# Front-to-back temperature difference in one-sided lamp heating

**Result.** A wafer of thickness $h$ and thermal conductivity $\kappa$ that absorbs a constant flux $q$ at its front surface and emits equally from both faces settles to the front-to-back difference

$$\Delta T=\frac{qh}{2\kappa},$$

whether it is ramping or holding. The premises are one-dimensional heat flow, constant $\kappa$ and volumetric heat capacity $C$, and absorption and emission at the surfaces.

## Problem

A gallium arsenide wafer at mean temperature $\bar T$ = 850 °C absorbs $q$ = 20 W/cm². Model it as a slab with the assumed values $h$ = 0.6 mm, $\kappa$ = 0.1 W/(cm K), $C$ = 2.0 J/(cm³ K) and emissivity $\varepsilon$ = 0.7; the answers belong to this model. Take the heat loss of each face to be $E=\varepsilon\sigma\bar T^4$, where $\sigma$ is the Stefan–Boltzmann constant, and let $q$ include all absorbed radiation.

Find (a) $\Delta T$, (b) its settling time, (c) the ramp rate, and (d) the flux and difference for a hold at this temperature.

## Solution

**(a)** Put the front at $x=0$ and the back at $x=h$, and let subscripts denote derivatives. Then

$$CT_t=\kappa T_{xx},\qquad -\kappa T_x(0,t)=q-E,\qquad -\kappa T_x(h,t)=E.$$

Define $u(x,t)=T(x,t)-T(h-x,t)$, so that $u(0,t)$ is the front-to-back difference. Since $u_x=T_x(x,t)+T_x(h-x,t)$, the two boundary fluxes add:

$$Cu_t=\kappa u_{xx},\qquad -\kappa u_x=(q-E)+E=q\quad\text{at }x=0\text{ and }x=h.$$

The emission has cancelled, whatever its time dependence. The stationary solution with $u(h/2)=0$, as the definition requires, is $u=q(h-2x)/(2\kappa)$. At $x=0$ it gives the stated result:

$$\Delta T=\frac{20\ \mathrm{W/cm^2}\times 0.060\ \mathrm{cm}}{2\times 0.1\ \mathrm{W/(cm\,K)}}=6.0\ \mathrm{K}.$$

**(b)** Let the lamp switch on at $t=0$ with the wafer at uniform temperature, so that $u=0$. The departure from the stationary solution has zero slope at both faces. It is therefore a sum of modes $\cos(n\pi x/h)\exp(-n^2t/\tau)$, with

$$\tau=\frac{Ch^2}{\pi^2\kappa}=7.3\ \mathrm{ms}.$$

The cosine coefficients of the stationary solution are $4qh/(\pi^2n^2\kappa)$ for odd $n$ and zero for even $n$. Hence

$$u(0,t)=\frac{qh}{2\kappa}\left[1-\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{\exp(-n^2t/\tau)}{n^2}\right].$$

Because $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, the fractional shortfall is at most $\exp(-t/\tau)$. It is below 1% after $5\tau$ = 36 ms.

The plot below shows the mode sum $u(0,t)$ and its lower bound $\Delta T\,[1-\exp(-t/\tau)]$ for $q$ = 20 W/cm² and $\tau$ = 7.3 ms. The difference rises steeply at first, ahead of the bound, and by $5\tau$ both curves have practically reached the stationary value $\Delta T$ = 6.0 K.

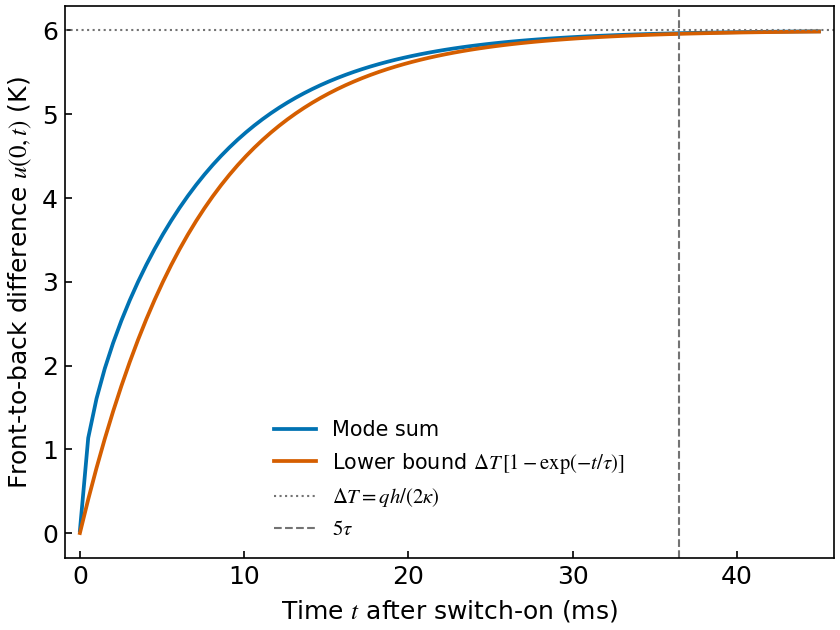

**(c)** Integrating the heat equation over the thickness gives $Ch\,d\bar T/dt=q-2E$. At $\bar T$ = 1123 K each face emits $E$ = 6.32 W/cm², so

$$\frac{d\bar T}{dt}=\frac{q-2E}{Ch}=\frac{7.37\ \mathrm{W/cm^2}}{0.120\ \mathrm{J/(cm^2\,K)}}=61\ \mathrm{K/s}.$$

The wafer is heating. Even black faces would together emit $2\sigma\bar T^4$ = 18.0 W/cm², less than $q$, so no emissivity lets this model hold at the given temperature and flux.

**(d)** A hold requires $q_{\mathrm{hold}}=2E$ = 12.6 W/cm². The formula of part (a) then gives

$$\Delta T_{\mathrm{hold}}=\frac{q_{\mathrm{hold}}h}{2\kappa}=3.8\ \mathrm{K}.$$

This is smaller than the difference during the ramp by the factor $q_{\mathrm{hold}}/q$ = 0.63, the ratio of the absorbed fluxes.